# Worst-case supply droop under resonant current bursts

## Supply model and result

A regulator at constant voltage $V_{DD}$ feeds a die through a package inductance $L$. A resistance $R$ in parallel with $L$ represents the loss, and a capacitance $C$ connects the die supply node to ground. All three elements are constant and positive. The regulator is a short circuit for voltage changes, so the load sees $R$, $L$ and $C$ in parallel.

Define the droop as $v=V_{DD}-V_{\mathrm{die}}$. It is positive when the die voltage is low, and a negative $v$ is an overshoot. With load current $i$ and inductor current $i_L$ flowing toward the die, Kirchhoff's laws give

$$C\frac{dv}{dt}=i-i_L-\frac{v}{R},\qquad L\frac{di_L}{dt}=v .$$

A constant background load passes through $L$ without droop, so both currents are measured from that background. The supply starts at rest, with $v=0$ and $i_L=0$ at $t=0$. Afterwards the load may step at any time to any level in $0\le i\le I$, with finitely many steps in a finite time.

Introduce the natural frequency, characteristic impedance and damping ratio,

$$\omega_0=\frac{1}{\sqrt{LC}},\qquad Z_0=\sqrt{\frac{L}{C}},\qquad \zeta=\frac{Z_0}{2R},$$

and take $0<\zeta<1$. Three abbreviations will be used:

$$\beta=\sqrt{1-\zeta^2},\qquad \theta=\arccos\zeta,\qquad q=e^{-\pi\zeta/\beta}.$$

Thus $\cos\theta=\zeta$, $\sin\theta=\beta$ and $0<q<1$. In the scaled variables $\tau=\omega_0t$, $x=v/(IZ_0)$, $y=i_L/I$ and $u=i/I$, with a prime for $d/d\tau$, the circuit equations become

$$x'=u-y-2\zeta x,\qquad y'=x,\qquad 0\le u\le1. \tag{1}$$

**Result.** Let $v_1$ be the first droop peak after a single step from $0$ to $I$. The least upper bound of the droop, over all allowed loads and all times, is

$$v_{\max}=\frac{v_1}{1-q},\qquad v_1=IZ_0\,e^{-\zeta\theta/\beta}. \tag{2}$$

A square-wave load between $0$ and $I$, with equal on and off times and the damped angular frequency $\omega_d=\beta\omega_0$, approaches this bound as its bursts accumulate.

A proof has two tasks: to show that no load exceeds the bound, and to exhibit a load that comes arbitrarily close. Each route below does both, starting from (1).

## Route 1: convolution with the impulse response

### The step response

Apply $u=1$ to the resting supply. Differentiating the first equation of (1) gives $x''+2\zeta x'+x=0$ for $\tau>0$, with $x(0)=0$ and $x'(0^+)=1$. The solution is the step response

$$S(\tau)=\frac{1}{\beta}\,e^{-\zeta\tau}\sin\beta\tau .$$

Since $S(0)=0$, the impulse response is its ordinary derivative:

$$g(\tau)=\frac{e^{-\zeta\tau}}{\beta}\left(\beta\cos\beta\tau-\zeta\sin\beta\tau\right)=\frac{e^{-\zeta\tau}}{\beta}\sin(\theta-\beta\tau).$$

The function $g$ starts positive and changes sign at

$$s_k=\frac{\theta+k\pi}{\beta},\qquad k=0,1,2,\dots$$

These are the extrema of $S$. Because $\sin(\theta+k\pi)=(-1)^k\beta$, the extreme values are

$$S(s_k)=(-q)^k x_1,\qquad x_1=e^{-\zeta\theta/\beta}. \tag{3}$$

The first of them is the first droop, $v_1=IZ_0x_1$. Each later extremum has the opposite sign to its predecessor and $q$ times its magnitude.

### A bound for every load

The circuit is linear, time invariant and initially at rest, so its response to any load is

$$x(\tau)=\int_0^\tau g(s)\,u(\tau-s)\,ds .$$

Here $s$ is the age of the load current at the moment of observation. Current drawn at an age where $g>0$ adds to the droop, and current drawn at an age where $g<0$ subtracts from it. From $0\le u\le1$ follows $g\,u\le\max(g,0)$ at each age, and therefore

$$x(\tau)\le\int_0^\tau\max\bigl(g(s),0\bigr)\,ds . \tag{4}$$

Equality holds if the load is fully on at the ages where $g>0$ and off at the other ages. This is an allowed load, so the right side of (4) is the largest droop obtainable at time $\tau$. It is a nondecreasing function of $\tau$.

### Summing the positive lobes

The impulse response is positive on $(0,s_0)$ and on the intervals $(s_{2m-1},s_{2m})$ for $m=1,2,\dots$ The area of each lobe is the rise of $S$ across it. By (3), the first lobe has area $x_1$, and the later ones have

$$S(s_{2m})-S(s_{2m-1})=\left(q^{2m}+q^{2m-1}\right)x_1 .$$

The first $N$ positive lobes thus contain each power of $q$ from $0$ to $2N-2$ once. In volts, their sum is

$$v^{(N)}=v_1\sum_{k=0}^{2N-2}q^k=v_1\,\frac{1-q^{2N-1}}{1-q}. \tag{5}$$

This sequence increases toward $v_1/(1-q)$. By (4) no load exceeds that limit, and by (5) allowed loads come arbitrarily close to it. This proves (2). Every lobe has a positive area, so the limit is not reached in a finite time from rest.

### The load that does it

Observe at $\tau=s_{2N-2}$ and read the lobes in forward time. Neighbouring zeros of $g$ are $\pi/\beta$ apart, so the load turns on at $\tau=0$ and then toggles at intervals of $\pi/\beta$. In real time this is a square wave with half-period $\pi/\omega_d$. The droop $v^{(N)}$ occurs a time $\theta/\omega_d$ after the start of its $N$th burst.

## Route 2: a trapping argument in the state plane

The second route follows the present state $(x,y)$ instead of the load history. It constructs an amplitude that the load cannot increase while the supply is drooping, then tracks that amplitude from one zero crossing of the voltage to the next.

### A spiral coordinate

With $j^2=-1$, define

$$\lambda=-\zeta+j\beta,\qquad z=1-y+\lambda x .$$

The number $\lambda$ has modulus one and satisfies $\lambda^2+2\zeta\lambda+1=0$. Using (1),

$$z'=-x+\lambda(u-y-2\zeta x)=\lambda(u-y)+\lambda^2x,$$

which is

$$z'=\lambda z-\lambda(1-u). \tag{6}$$

Call a maximal time interval with $x>0$ a droop interval. In it $\operatorname{Im}z=\beta x>0$, so we may write $z=re^{j\varphi}$ with $r>0$ and $0<\varphi<\pi$.

At full load, (6) reduces to $z'=\lambda z$. The angle then advances at the rate $\beta$ while $\ln r$ falls at the rate $\zeta$. The state moves along a logarithmic spiral on which the amplitude

$$A=r\,e^{\zeta\varphi/\beta}$$

is constant.

### The amplitude cannot grow during a droop

For a general load, write $\ln A=\operatorname{Re}\left[(1-j\zeta/\beta)\ln z\right]$. Multiplying out gives $(1-j\zeta/\beta)\lambda=j/\beta$, so (6) yields

$$(\ln A)'=\operatorname{Re}\left[\frac{j}{\beta}\left(1-\frac{1-u}{z}\right)\right].$$

Since $\operatorname{Re}(j/z)=\operatorname{Im}z/r^2=\beta x/r^2$, this becomes

$$(\ln A)'=-\frac{(1-u)\,x}{r^2}\le0 . \tag{7}$$

The state is continuous at load steps, and so is $A$. Within a droop interval, full load preserves $A$ and any smaller load reduces it.

### What one droop interval can do

A droop interval begins at $x=0$ with slope $x'=u-y$. If $u<y$, the voltage goes into overshoot instead, and if $u=y$, the state is an equilibrium. Hence the starting current obeys $y_{\mathrm s}<u\le1$. The initial $z$ is real and positive, so $\varphi=0$ and the starting amplitude is

$$A_{\mathrm s}=1-y_{\mathrm s}.$$

Inside the interval,

$$x=\frac{r\sin\varphi}{\beta}=A\,\frac{e^{-\zeta\varphi/\beta}\sin\varphi}{\beta}.$$

The derivative of the last fraction with respect to $\varphi$ has the sign of $\beta\cos\varphi-\zeta\sin\varphi=\sin(\theta-\varphi)$. The fraction therefore peaks at $\varphi=\theta$, where it equals $x_1=e^{-\zeta\theta/\beta}$. Together with (7), this gives

$$x\le A_{\mathrm s}\,x_1 . \tag{8}$$

At full load the peak equals the right side. A single step from rest has $A_{\mathrm s}=1$, which identifies $IZ_0x_1$ as the first droop $v_1$.

If the interval ends, it does so at $x=0$ with some current $y_{\mathrm e}$. When $y_{\mathrm e}>1$, the final $z$ is real and negative, so $\varphi=\pi$ and $A=(y_{\mathrm e}-1)/q$. By (7) this is at most $A_{\mathrm s}$, and thus

$$y_{\mathrm e}\le1+qA_{\mathrm s}. \tag{9}$$

When $y_{\mathrm e}\le1$, inequality (9) holds as well, because its right side exceeds one. At full load it is an equality, and the interval lasts $\pi/\beta$.

### Trapping the inductor current

Equations (1) are unchanged by the mirror transformation

$$(x,y,u)\to(-x,\;1-y,\;1-u),$$

which turns an overshoot interval into a droop interval. Define $B=1/(1-q)$, the solution of $B=1+qB$. We claim that at every zero of $x$,

$$1-B\le y\le B. \tag{10}$$

The claim holds at rest, since $B>1$. Suppose that it holds at the start of a droop interval. Then $A_{\mathrm s}=1-y_{\mathrm s}\le B$, and (9) gives $y_{\mathrm e}\le1+qB=B$. The lower limit also survives, because $y'=x>0$ throughout the interval.

The mirror transformation maps the range (10) onto itself, so overshoot intervals preserve it too. While $x$ stays at zero, $y$ does not change. Between load steps $x$ is a damped sinusoid or vanishes identically, so a finite time contains finitely many intervals. Induction over them proves (10).

Every droop interval therefore starts with $A_{\mathrm s}\le B$, and (8) gives $v\le v_1/(1-q)$ at all times.

### Approaching the bound

Turn the load on at $\tau=0$. Keep it on while $x>0$ and off while $x<0$, switching at each zero crossing. Every interval is then a full-load spiral or its mirror image and lasts $\pi/\beta$, so the load is a square wave of angular frequency $\omega_d$.

Let $A_n$ be the amplitude of the $n$th interval, taken in mirrored variables for an overshoot. A droop interval ends at $y=1+qA_n$. Its mirrored successor starts with amplitude $1-(1-y)=y$, and by symmetry the same rule leads from an overshoot to the next droop. Hence

$$A_1=1,\qquad A_{n+1}=1+qA_n,\qquad A_n=\frac{1-q^n}{1-q}.$$

The $N$th burst is interval $n=2N-1$, and its peak is $v_1A_{2N-1}$. These peaks tend to $v_1/(1-q)$, which completes the second proof of (2). They also agree with (5) burst by burst.

## What each route assumes

**Shared premises.** Both routes use constant lumped elements in the parallel arrangement, an ideal regulator, $0<\zeta<1$, and a load current confined between $0$ and $I$. To approach the bound, both need a load that can switch instantly between the two limits and keep toggling at $\omega_d$. Restricting the load to a subset of these waveforms leaves (2) valid as an upper bound.

**Route 1** assumes linearity, time invariance and a start from rest. Inequality (4) uses nothing about the order of the network, and it holds for any integrable load between the limits, including loads with sloped edges. The second-order circuit enters through (3): the extrema of the step response alternate about zero with the fixed ratio $q$.

The parallel arrangement is what centres those extrema on zero. To see its role, remove $R$ and put a resistance $R_s$ in series with $L$, now with $\zeta=R_s/(2Z_0)<1$. A background current $I_b$ causes a static droop $I_bR_s$ in this network, so measure the droop from that level, $v=V_{DD}-I_bR_s-V_{\mathrm{die}}$. The equations become $x'=u-y$ and $y'=x-2\zeta y$, with step response

$$S(\tau)=2\zeta-\frac{e^{-\zeta\tau}}{\beta}\sin(\beta\tau+2\theta).$$

Its extrema lie at $\beta\tau=(k+1)\pi-\theta$ and alternate about $2\zeta$ with ratio $q$. The offset, which is $IR_s$ in volts, counts once in the first lobe and cancels in all later lobes. With $v_1$ and $q$ taken for this series network, the lobe sum gives

$$v_{\max}^{\mathrm{series}}=IR_s+\frac{v_1-IR_s}{1-q}.$$

**Route 2** uses no superposition of responses. It assumes a state of two variables, complex natural frequencies to define the spiral, and the mirror symmetry between droop and overshoot. Its induction uses the premise of finitely many load steps in a finite time.

Its condition on the initial state is weaker: any start with $x=0$ and $y$ in the range (10) will do. This includes a supply that has settled at any constant load between $0$ and $I$. Since that range is its own mirror image, the overshoot obeys the same bound as the droop, and the peak-to-peak excursion is at most $2v_1/(1-q)$.

## Example: a vector unit near the package resonance

Consider a model supply with assumed values $L=$ 25 pH, $C=$ 100 nF and $R=$ 80 mΩ. Its vector unit draws an assumed extra current $I=$ 2 A when active and runs from an assumed clock of 3 GHz. The assumed droop limit is 70 mV.

The model has $Z_0=$ 15.8 mΩ, $\zeta=$ 0.0988 and $q=$ 0.732. Its natural frequency is 100.7 MHz and its damped frequency is 100.2 MHz. A single step gives $v_1=$ 27.3 mV, within the limit. Equation (2) multiplies this by 3.73, giving $v_{\max}=$ 102 mV, beyond the limit.

The worst load toggles every 4.99 ns, or 14.98 clock cycles. Equation (5) gives the build-up:

| Burst $N$ | Peak droop (mV) | Share of $v_{\max}$ (%) |
|---|---|---|
| 1 | 27.3 | 26.8 |
| 2 | 62.0 | 60.8 |
| 3 | 80.5 | 79.0 |
| 5 | 95.8 | 94.0 |
| 10 | 101.7 | 99.7 |

The third burst is the first to cross the limit. The right side of (4) stays at its two-burst value until $s_3$, so no load starting from rest can violate the limit before $s_3/\omega_0=$ 17.3 ns. Because $v_{\max}$ is proportional to $I$, a current swing of at most 1.37 A keeps every allowed load within the limit indefinitely.

### Loops of a whole number of clock cycles

Let an instruction loop keep the unit on for a scaled time $T$ and off for an equal time. In the periodic state, each half-period carries the state into its mirror image, which sends $z$ to $1-z$. The value $z_0$ at turn-on therefore satisfies $z_0e^{\lambda T}=1-z_0$, so

$$z_0=\frac{1}{1+e^{\lambda T}}=|z_0|e^{j\varphi_0},\qquad |\varphi_0|<\frac{\pi}{2}.$$

During the burst, $x=|z_0|e^{-\zeta\tau}\sin(\varphi_0+\beta\tau)/\beta$, with $\tau$ counted from turn-on. Suppose that

$$\theta-\pi<\varphi_0<\theta<\varphi_0+\beta T<\theta+\pi .$$

Then the burst contains one stationary point, a maximum at phase $\theta$. The two end values of $x$ are opposite in sign and both lie below this maximum, so the mirrored idle half cannot exceed it. The peak droop is

$$v_{\mathrm{pk}}=v_1\,|z_0|\,e^{\zeta\varphi_0/\beta}.$$

At $T=\pi/\beta$ we have $z_0=1/(1-q)$, and (2) returns. The three loops below satisfy the phase condition.

| Cycles on, and cycles off | Loop frequency (MHz) | Peak droop (mV) |
|---|---|---|
| 12 | 125.0 | 42.7 |
| 15 | 100.0 | 101.9 |
| 18 | 83.3 | 48.6 |

All three have the same current swing and the same average current. In the periodic state of this model, the shortest and the longest loop stay within the droop limit, while the loop with 15 cycles on and 15 cycles off comes within one percent of $v_1/(1-q)$.

Compared with the single-step droop $v_1$, the periodic peak $v_{\mathrm{pk}}$ is larger at every loop length plotted, but it exceeds the 70 mV limit only in a band around the resonance. The curve treats the on time as continuous, over a range in which the phase condition holds, with $I=$ 2 A, $\zeta=$ 0.0988 and the 3 GHz clock held fixed. It touches the bound $v_{\max}$ at 14.98 cycles, where $T=\pi/\beta$, and falls steeply on both sides.

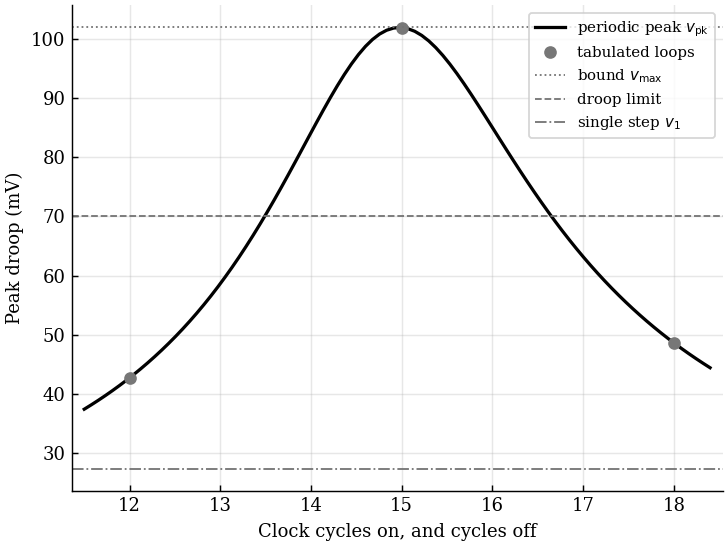

